\section*{Variables acceptance plan and the price of an unknown sigma}

\subsection*{Premises and conventions}

\begin{enumerate}
\item A lot is judged from $n$ readings $X_1,\dots,X_n$ of one variable. The readings are independent, free of measurement error and normally distributed with the lot's mean $\mu$ and standard deviation $\sigma>0$. The size $n$ is fixed before sampling.
\item There is one specification limit, a lower limit $L$, and a unit with $X<L$ is nonconforming. An upper limit is reduced to this case by changing the signs of the variable and of the limit.
\item Two fractions nonconforming, $0<p_1<p_2<1$, are given, together with a producer's risk $\alpha$ and a consumer's risk $\beta$, both between $0$ and $1/2$. The probability $P_a(p)$ of accepting a lot with fraction nonconforming $p$, called the operating characteristic, must satisfy
\begin{equation}\label{eq:req}
P_a(p_1)\ge 1-\alpha,\qquad P_a(p_2)\le\beta .
\end{equation}
\end{enumerate}

Let $\Phi$ be the standard normal distribution function and $z_q=\Phi^{-1}(1-q)$ the point with upper tail area $q$. Write $z_1=z_{p_1}$ and $z_2=z_{p_2}$, so that $z_1>z_2$, while $z_\alpha$ and $z_\beta$ are positive. The fraction nonconforming is $p=\Phi\bigl((L-\mu)/\sigma\bigr)$, which is equivalent to
\begin{equation}\label{eq:zp}
z_p=\frac{\mu-L}{\sigma}.
\end{equation}
The sample mean and the sample variance are
\begin{equation}
\bar X=\frac1n\sum_{i=1}^n X_i,\qquad
S^2=\frac1\nu\sum_{i=1}^n (X_i-\bar X)^2,\qquad \nu=n-1 .
\end{equation}
A plan is a pair $(n,k)$. With known $\sigma$, the \emph{$\sigma$-rule} accepts the lot when $\bar X\ge L+k\sigma$. With unknown $\sigma$ and $n\ge2$, the \emph{$S$-rule} accepts it when $\bar X\ge L+kS$. A size $n$ is called feasible for a rule if some $k$ satisfies \eqref{eq:req}.

\subsection*{Statement}

\paragraph{Result 1 (known sigma).} Define
\begin{equation}\label{eq:plan}
k_0=\frac{z_\alpha z_2+z_\beta z_1}{z_\alpha+z_\beta},\qquad
n_0=\left(\frac{z_\alpha+z_\beta}{z_1-z_2}\right)^2 .
\end{equation}
The smallest feasible size for the $\sigma$-rule is $n_\sigma=\lceil n_0\rceil$, the value of $n_0$ rounded up, and the plan $(n_\sigma,k_0)$ satisfies \eqref{eq:req}. No other rule with a fixed sample size satisfies \eqref{eq:req} with fewer readings.

\paragraph{Result 2 (unknown sigma, finite sample).} The operating characteristic of the $S$-rule is
\begin{equation}\label{eq:ocs}
P_a(p)=\int_0^\infty \Phi\bigl(\sqrt n\,(z_p-kw)\bigr)\,f_\nu(w)\,dw ,
\end{equation}
where
\begin{equation}\label{eq:dens}
f_\nu(w)=\frac{2(\nu/2)^{\nu/2}}{\Gamma(\nu/2)}\,w^{\nu-1}e^{-\nu w^2/2}.
\end{equation}
Let $k_+$ be the value of $k$ at which $P_a(p_1)=1-\alpha$, and $k_-$ the value at which $P_a(p_2)=\beta$. The plan satisfies \eqref{eq:req} when $k_-\le k\le k_+$ and fails otherwise. There is a smallest feasible size $n_S\ge n_\sigma$, and every larger size is feasible.

\paragraph{Result 3 (the price).} Let $p_1$ and $p_2$ approach each other with $k_0$, $\alpha$ and $\beta$ held fixed, so that $n_0\to\infty$. Then
\begin{equation}\label{eq:price}
\frac{n_S}{n_0}\longrightarrow g=1+\frac{k_0^2}{2},
\end{equation}
and the admissible values of $k$ at $n=n_S$ tend to $k_0$. In this limit, estimating $\sigma$ leaves the acceptance constant unchanged and multiplies the sample size by $g$.

\subsection*{Proof of Result 1}

By the first premise, $Z=\sqrt n\,(\bar X-\mu)/\sigma$ is standard normal. With \eqref{eq:zp},
\begin{equation}\label{eq:mean}
\frac{\bar X-L}{\sigma}=z_p+\frac{Z}{\sqrt n}.
\end{equation}
The $\sigma$-rule therefore accepts when $Z\ge-\sqrt n\,(z_p-k)$, and the symmetry of the normal distribution gives
\begin{equation}\label{eq:ock}
P_a(p)=\Phi\bigl(\sqrt n\,(z_p-k)\bigr).
\end{equation}
Since $\Phi$ is strictly increasing, with $\Phi(z_\alpha)=1-\alpha$ and $\Phi(-z_\beta)=\beta$, the requirements \eqref{eq:req} become $\sqrt n\,(z_1-k)\ge z_\alpha$ and $\sqrt n\,(k-z_2)\ge z_\beta$. Together they read
\begin{equation}\label{eq:window}
z_2+\frac{z_\beta}{\sqrt n}\le k\le z_1-\frac{z_\alpha}{\sqrt n}.
\end{equation}
The existence of such a $k$ is equivalent to $\sqrt n\,(z_1-z_2)\ge z_\alpha+z_\beta$, that is, to $n\ge n_0$. At the real value $n=n_0$ the interval shrinks to the point
\begin{equation}\label{eq:point}
z_1-z_\alpha\,\frac{z_1-z_2}{z_\alpha+z_\beta}
=\frac{z_\alpha z_2+z_\beta z_1}{z_\alpha+z_\beta}=k_0 .
\end{equation}
As $n$ grows, the left end of \eqref{eq:window} falls and the right end rises, so $k_0$ remains admissible when $n_0$ is rounded up.

To compare with other rules, fix $\sigma$ and put $\mu_j=L+z_j\sigma$ for $j=1,2$. The logarithm of the likelihood ratio of $\mu_1$ to $\mu_2$ is
\begin{equation}
\sum_{i=1}^n\frac{(X_i-\mu_2)^2-(X_i-\mu_1)^2}{2\sigma^2}
=\frac{n(\mu_1-\mu_2)}{\sigma^2}\left(\bar X-\frac{\mu_1+\mu_2}{2}\right),
\end{equation}
which increases with $\bar X$ because $\mu_1>\mu_2$. By the Neyman--Pearson lemma, among all rules with $P_a(p_1)\ge1-\alpha$, the least $P_a(p_2)$ is attained by a threshold on $\bar X$ with $P_a(p_1)=1-\alpha$. This is the $\sigma$-rule with $k=z_1-z_\alpha/\sqrt n$, for which
\begin{equation}
P_a(p_2)=\Phi\bigl(z_\alpha-\sqrt n\,(z_1-z_2)\bigr).
\end{equation}
For $n<n_0$ this value exceeds $\beta$, so no rule satisfies \eqref{eq:req} at such a size.

\subsection*{Proof of Result 2}

Put $W=S/\sigma$. By Cochran's theorem for independent normal readings, $W$ is independent of $Z$, and $Y=\nu W^2$ is chi-square distributed with $\nu$ degrees of freedom. The density of $Y$ is $y^{\nu/2-1}e^{-y/2}/[2^{\nu/2}\Gamma(\nu/2)]$. Substituting $y=\nu w^2$ and multiplying by $dy/dw=2\nu w$ gives the density \eqref{eq:dens} of $W$.

By \eqref{eq:mean}, the $S$-rule accepts when $Q\ge k$, where
\begin{equation}\label{eq:Q}
Q=\frac{\bar X-L}{S}=\frac{z_p+Z/\sqrt n}{W}.
\end{equation}
Given $W=w$, this is the event $z_p+Z/\sqrt n\ge kw$. By independence, its probability is \eqref{eq:ock} with $kw$ in place of $k$, and averaging over $w$ yields \eqref{eq:ocs}. The result depends on $\mu$ and $\sigma$ through $z_p$ alone, so the plan can be designed without knowing $\sigma$.

As $k$ runs over the real line, \eqref{eq:ocs} decreases continuously and strictly from $1$ to $0$. Hence $k_+$ and $k_-$ exist and are unique, and the two requirements in \eqref{eq:req} are $k\le k_+$ and $k\ge k_-$. For $n\to\infty$ at fixed $p$, the law of large numbers gives $W\to1$ and $Q\to z_p$ in probability. Thus $k_+\to z_1$ and $k_-\to z_2<z_1$, and a feasible size exists. At any fixed $\sigma$ the $S$-rule is among the rules covered by Result 1, so $n_S\ge n_\sigma$.

By \eqref{eq:Q}, $\sqrt n\,Q$ has the noncentral $t$ distribution with $\nu$ degrees of freedom and noncentrality $\sqrt n\,z_p$. For normal samples, the one-sided test based on this statistic is uniformly most powerful among tests of $z_p$ that are invariant under multiplication of all $X_i-L$ by a common positive factor. An $S$-rule for $n$ readings, applied to $n+1$ readings by discarding one, is such an invariant test. If it satisfies \eqref{eq:req}, then so does the $S$-rule that uses all $n+1$ readings at the same producer's risk. Feasibility of $n$ therefore implies feasibility of $n+1$.

\subsection*{Proof of Result 3}

Both ends of \eqref{eq:window} equal $k_0$ at $n=n_0$, so
\begin{equation}\label{eq:levels}
z_1=k_0+\frac{z_\alpha}{\sqrt{n_0}},\qquad
z_2=k_0-\frac{z_\beta}{\sqrt{n_0}},
\end{equation}
and both tend to $k_0$ in the stated limit.

\paragraph{Fluctuation of $S$.} The variable $W^2$ is distributed as the mean of $\nu$ independent squares of standard normal variables, each square having mean $1$ and variance $2$. By the central limit theorem, $\sqrt\nu\,(W^2-1)$ tends in distribution to a centred normal variable of variance $2$. In the identity
\begin{equation}
\sqrt n\,(W-1)=\sqrt{\frac n\nu}\;\frac{\sqrt\nu\,(W^2-1)}{W+1}
\end{equation}
the denominator $W+1$ tends to $2$ in probability. By Slutsky's theorem, $\sqrt n\,(W-1)$ tends to a centred normal variable of variance $2/2^2=1/2$.

\paragraph{Fluctuation of $Q$.} Subtracting $z_p$ from \eqref{eq:Q} gives
\begin{equation}\label{eq:Qfluct}
\sqrt n\,(Q-z_p)=\frac{Z-z_p\sqrt n\,(W-1)}{W}.
\end{equation}
The two terms of the numerator are independent, and the denominator tends to $1$ in probability. Along any sequence with $n\to\infty$ and $z_p\to k_0$, the left side therefore tends to a centred normal variable of variance $1+k_0^2/2=g$. The term $1$ comes from the sample mean, and the term $k_0^2/2$ from the sample standard deviation.

\paragraph{Feasible sizes.} By definition, $k_+$ is the $\alpha$ quantile of $Q$ at $p_1$, and $k_-$ is its $1-\beta$ quantile at $p_2$. The limiting distribution function is continuous and strictly increasing, so the quantiles converge:
\begin{equation}\label{eq:quant}
\sqrt n\,(k_+-z_1)\to-z_\alpha\sqrt g,\qquad
\sqrt n\,(k_--z_2)\to z_\beta\sqrt g .
\end{equation}
Subtracting these relations and inserting \eqref{eq:levels} gives
\begin{equation}\label{eq:gap}
\sqrt n\,(k_+-k_-)=(z_\alpha+z_\beta)\left(\sqrt{\frac{n}{n_0}}-\sqrt g\right)+o(1),
\end{equation}
where $o(1)$ denotes a term that tends to zero. Fix $0<\varepsilon<1$. For all sufficiently large $n_0$, the right side is positive at $n=\lceil(1+\varepsilon)gn_0\rceil$ and negative at $n=\lfloor(1-\varepsilon)gn_0\rfloor$. The first size is then feasible and the second is not, so by Result 2 the size $n_S$ lies between them. Since $\varepsilon$ is arbitrary, \eqref{eq:price} follows. With $n_S/n_0\to g$, equations \eqref{eq:levels} and \eqref{eq:quant} also give $\sqrt{n_S}\,(k_\pm-k_0)\to0$, which completes the proof.

\paragraph{Consequence for an unenlarged sample.} Suppose that the $S$-rule is used with the plan $(n_\sigma,k_0)$. By \eqref{eq:levels}, $\sqrt{n_\sigma}\,(k_0-z_1)\to-z_\alpha$ and $\sqrt{n_\sigma}\,(k_0-z_2)\to z_\beta$. The limiting distribution of \eqref{eq:Qfluct} then gives
\begin{equation}
1-P_a(p_1)\to\Phi\!\left(-\frac{z_\alpha}{\sqrt g}\right),\qquad
P_a(p_2)\to\Phi\!\left(-\frac{z_\beta}{\sqrt g}\right).
\end{equation}
For $k_0\ne0$ we have $g>1$, and these limits exceed $\alpha$ and $\beta$ respectively.

\subsection*{Illustration: threshold voltage of SiC power transistors}

Consider a model lot of SiC power transistors whose threshold voltages obey the first premise, with an assumed standard deviation $\sigma=0.2$~V. The exercise specifies a lower limit $L=2$~V, the levels $p_1=0.0005$ and $p_2=0.005$, and the risks $\alpha=0.05$ and $\beta=0.1$. The normal points are $z_1=3.291$, $z_2=2.576$, $z_\alpha=1.645$ and $z_\beta=1.282$. By \eqref{eq:zp}, the two quality levels correspond to model lot means of 2.658~V and 2.515~V.

With $\sigma$ known, \eqref{eq:plan} gives $k_0=2.8888$ and $n_0=16.77$. The plan measures $n_\sigma=17$ transistors and accepts the lot when their mean threshold voltage is at least $L+k_0\sigma=2.578$~V.

With $\sigma$ unknown, \eqref{eq:price} gives the factor $g=5.17$ and the large-sample estimate $gn_0=86.7$. The finite-sample size follows from solving \eqref{eq:ocs} numerically for $k_-$ and $k_+$. At $n=88$, the value $k_-=2.8951$ exceeds $k_+=2.8942$, so this size is not feasible. At $n=89$, the value $k_-=2.8930$ lies below $k_+=2.8962$. By Result 2, $n_S=89$, and we take the midpoint $k=2.8946$ as the acceptance constant. The risks computed from \eqref{eq:ock} and \eqref{eq:ocs} are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
Rule & $n$ & $k$ & $1-P_a(p_1)$ & $P_a(p_2)$\\
\hline
$\sigma$-rule & 17 & 2.8888 & 0.0488 & 0.0984\\
$S$-rule, sample not enlarged & 17 & 2.8888 & 0.2114 & 0.3232\\
$S$-rule, sample enlarged & 89 & 2.8946 & 0.0493 & 0.0989\\
\hline
\end{tabular}
\end{center}

The first and third plans satisfy \eqref{eq:req}, while the second violates both requirements. The sample sizes depend on $p_1$, $p_2$, $\alpha$ and $\beta$ and are independent of the assumed $\sigma$. Not knowing $\sigma$ costs 72 additional transistors per lot, a ratio $n_S/n_\sigma=5.24$, compared with the limiting factor $g=5.17$.

The probability of acceptance $P_a$ is plotted for the three plans of the table against the lot mean $\mu=L+z_p\sigma$, with $L=2$~V and $\sigma=0.2$~V held fixed. With only $n_\sigma=17$ readings, replacing $\sigma$ by $S$ flattens the curve, so that it passes below $1-\alpha$ at $p_1$ and above $\beta$ at $p_2$. With $n_S=89$ readings, the $S$-rule meets both requirements and its curve nearly coincides with that of the $\sigma$-rule.

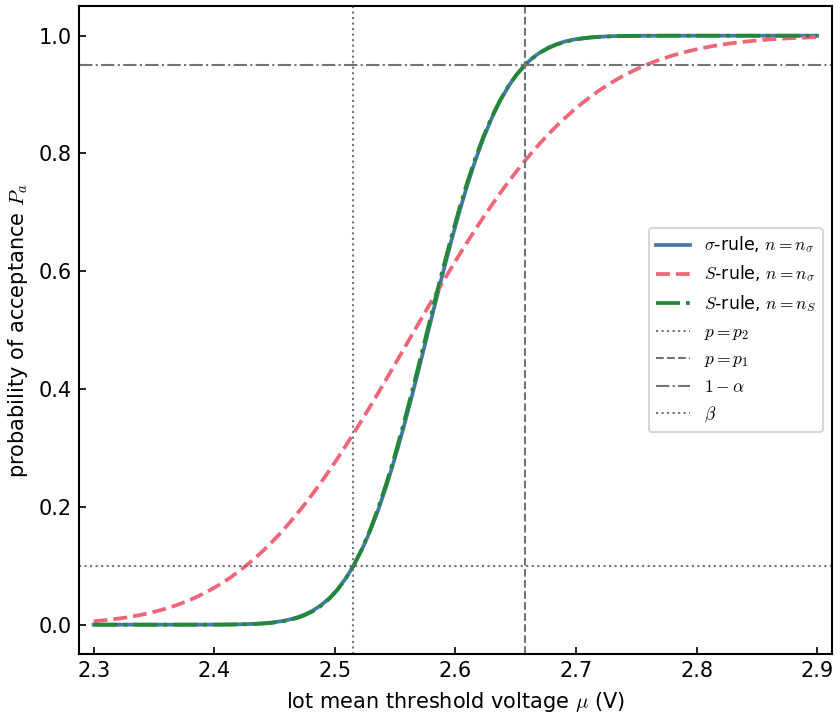

